STRAIN CROSSOVER BETWEEN ISLAND NUCLEATION AND DISLOCATION HALF-LOOPS

Result

A flat, coherently strained film can relax by nucleating a faceted island or a dislocation half-loop. With ε the magnitude of the misfit strain, the barriers derived below are

E_i* = K/ε⁴ (island), E_d* = Q/ε (half-loop).

With equal rate prefactors, islands nucleate faster above ε_x = (K/Q)^(1/3), and half-loops below it.

1. Premises and conventions

P1. The film is flat, coherent and (001)-oriented on a thick substrate. Film and substrate have the same cubic elastic constants C11, C12, C44. Elasticity is linear. ε > 0 is the magnitude of the in-plane elastic strain.

P2. An island is a square pyramid of base side L and fixed facet slope t = tan θ. It exchanges material with the flat strained film, at no supersaturation relative to that film. Edge energies are left out.

P3. The surface energies γ_s (flat) and γ_f (facet) do not depend on strain or film thickness. The net surface cost per base area is η = γ_f √(1+t²) − γ_s, with η > 0.

P4. A half-loop is a semicircle of radius R on a (111) plane, with its diameter in the surface. Its Burgers vector has length b and direction [1 0 −1], with the sense that lets the film stress do positive work. All costs linear in R, including that of a surface step, are collected in πRλ. The effective line energy λ is independent of R and ε.

P5. The critical half-loop lies inside the film.

P6. Each nucleation rate per area is J = J₀ exp(−E*/k_BT), with the same J₀ and T for both processes. The two processes start independently from the flat film.

2. Stress and energy of the flat film

Take the in-plane strains as ε; reversing all strains leaves the energy density unchanged. With normal strain z, the density is

W = ½C11(2ε² + z²) + C12(ε² + 2εz).

The free surface requires ∂W/∂z = C11 z + 2C12 ε = 0, hence z = −2C12 ε/C11. Substitution gives

W = Mε², M = C11 + C12 − 2C12²/C11.

Each in-plane normal stress has magnitude Mε. There are two such stresses, so ½·2·(Mε)·ε = Mε², as required.

3. Elastic relief by an island

Start with the island at the same uniform strain as the film. Its elastic energy is then that of an equal volume of flat film, so moving material from film to island costs no elastic energy at this stage.

Now let the body relax by a displacement u. Let σ⁰ be the initial stress, and e(u) and σ(u) the added strain and stress. The energy change is

ΔU = ∫σ⁰:e(u) dV + ½∫σ(u):e(u) dV.

The initial stress is in-plane. It exerts no traction on the flat surface or across the film–substrate interface. Integration by parts therefore leaves the facets alone:

∫σ⁰:e(u) dV = ∫_facets (σ⁰n)·u dA.

The far boundary terms vanish because the facet forces balance and u decays as the inverse square of distance.

After relaxation the facets are traction-free, so σ(u)n = −σ⁰n there. The integral above thus equals −∫σ(u):e(u) dV, and

ΔU = −½∫σ(u):e(u) dV < 0.

The sign is strict because σ⁰n is nonzero on an inclined facet.

Size scaling: enlarge the island by a factor s. The field s·u(r/s) solves the enlarged problem with the same strains at corresponding points. Hence ΔU grows as s³, in proportion to the island volume V. The film thickness does not enter, because the elastic constants are homogeneous and the added load acts on the facets.

Strain scaling: the load is proportional to Mε, so u is proportional to ε and ΔU to Mε². Therefore

ΔU = −g Mε² V,

where g is a dimensionless number set by island shape and elastic-constant ratios. Applied to an island directly on the substrate, non-negative total energy requires (1−g)Mε²V ≥ 0. Thus 0 < g ≤ 1.

4. Island barrier

The pyramid has height tL/2 and volume V = tL³/6. Its four facets have total area L²√(1+t²) and replace a flat area L². Hence

E_i(L) = ηL² − gMε² tL³/6.

The derivative is

dE_i/dL = L(2η − gMε² tL/2).

It is positive below, and negative above,

L* = 4η/(gMε²t).

At L* the elastic term is two thirds of the surface term, so E_i* = ηL*²/3. This gives

E_i* = K/ε⁴, K = 16η³/(3g²M²t²).

The fourth power arises because L* varies as ε⁻² and the barrier as L*².

5. Half-loop barrier

The unit normal of the glide plane is (1,1,1)/√3 and the unit slip direction is (1,0,−1)/√2. Contracting them with the film stress Mε diag(1,1,0) gives the magnitude of the resolved shear stress:

τ = Mε/√6.

The stress exerts a force τb per length of dislocation. Expanding the semicircle from zero radius to R does the work

∫₀ᴿ τb πr dr = πτbR²/2.

The loop energy is therefore

E_d(R) = πλR − πτbR²/2.

Its derivative π(λ − τbR) changes from positive to negative at R* = λ/(τb). The barrier is

E_d* = πλ²/(2τb) = Q/ε, Q = √6 πλ²/(2Mb).

The glide plane makes an angle with the surface whose sine is √(2/3). Premise P5 thus reads R*√(2/3) < h, where h is the film thickness.

6. Crossover

With equal prefactors,

ln(J_i/J_d) = (E_d* − E_i*)/(k_BT) = (Q/ε − K/ε⁴)/(k_BT).

Since ε > 0, multiplication by ε⁴ preserves the inequality:

J_i > J_d ⇔ Qε³ > K ⇔ ε > ε_x, ε_x = (K/Q)^(1/3).

Inserting K and Q gives

ε_x³ = 32η³b/(3√6 π g²t²Mλ²).

Temperature cancels from ε_x. A larger surface cost η raises the crossover; a larger line energy λ lowers it. The ratio of barriers is

E_i*/E_d* = (ε_x/ε)³.

Equal prefactors matter here. With different values J₀i and J₀d, islands win when

Q/ε − K/ε⁴ > k_BT ln(J₀d/J₀i),

and the crossover then depends on temperature.

7. Where the island advantage is greatest

Let D = E_d* − E_i* = Q/ε − K/ε⁴. Then

dD/dε = Q(4ε_x³ − ε³)/ε⁵,

where K = Qε_x³ has been used.

D rises up to the strain ε_m given by ε_m³ = 4ε_x³ and falls beyond it. At fixed temperature the rate ratio J_i/J_d is therefore largest at ε_m, where E_i* is one quarter of E_d*. For larger strain D stays positive but tends to zero, because both barriers tend to zero.

8. Numerical illustration: Si0.7Ge0.3 on Si(001)

The model film has germanium fraction x = 0.3, thickness h = 10 nm and temperature T = 900 K. Both film and substrate are assigned the silicon values C11 = 165.64 GPa and C12 = 63.94 GPa (compiled values, Oses 2018). These give M = 180 GPa.

Assumed model parameters:

misfit law ε = ε₁x, with ε₁ = 0.04
net surface cost η = 0.01 J/m²
facet slope t = 0.2
elastic relief factor g = 0.5
Burgers vector length b = 0.4 nm
effective line energy λ = 5 eV/nm

The film strain is ε = 0.0120.

Island: L* = 15.4 nm and E_i* = 4.94 eV.
Half-loop: R* = 2.27 nm and E_d* = 17.8 eV.

The critical half-loop reaches a depth of 1.85 nm, less than h, so P5 holds.

The crossover strain is

ε_x = 0.00783.

The film strain lies above it, so island nucleation wins in this model. The logarithm of the rate ratio is ln(J_i/J_d) = 166. With the same parameters at every composition, the crossover lies at x = ε_x/ε₁ = 0.196. These results belong to the model with the assumed parameters listed above.

The island barrier falls more steeply with strain than the half-loop barrier, crosses it at ε_x = 0.00783 and is the lower of the two at the film strain ε = 0.0120. The curves show E_i* = K/ε⁴ and E_d* = Q/ε against ε, with M = 180 GPa, η = 0.01 J/m², t = 0.2, g = 0.5, b = 0.4 nm and λ = 5 eV/nm held fixed.

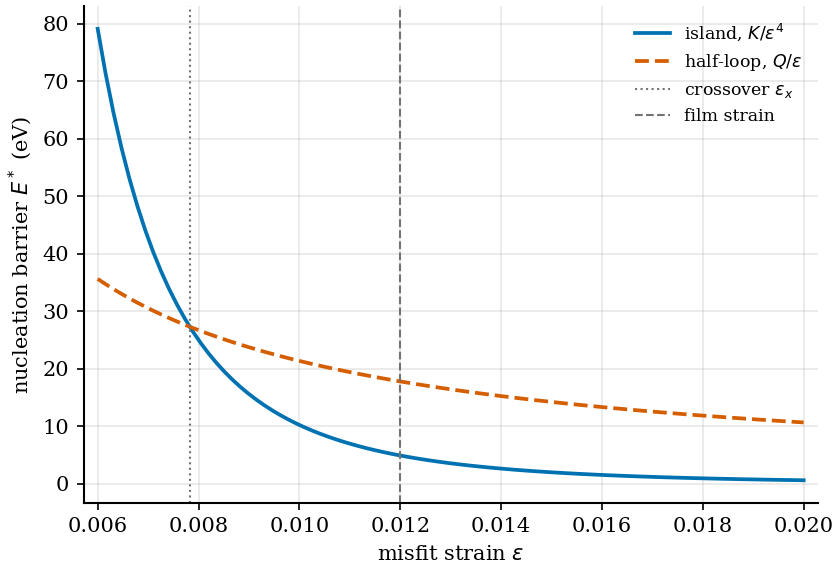

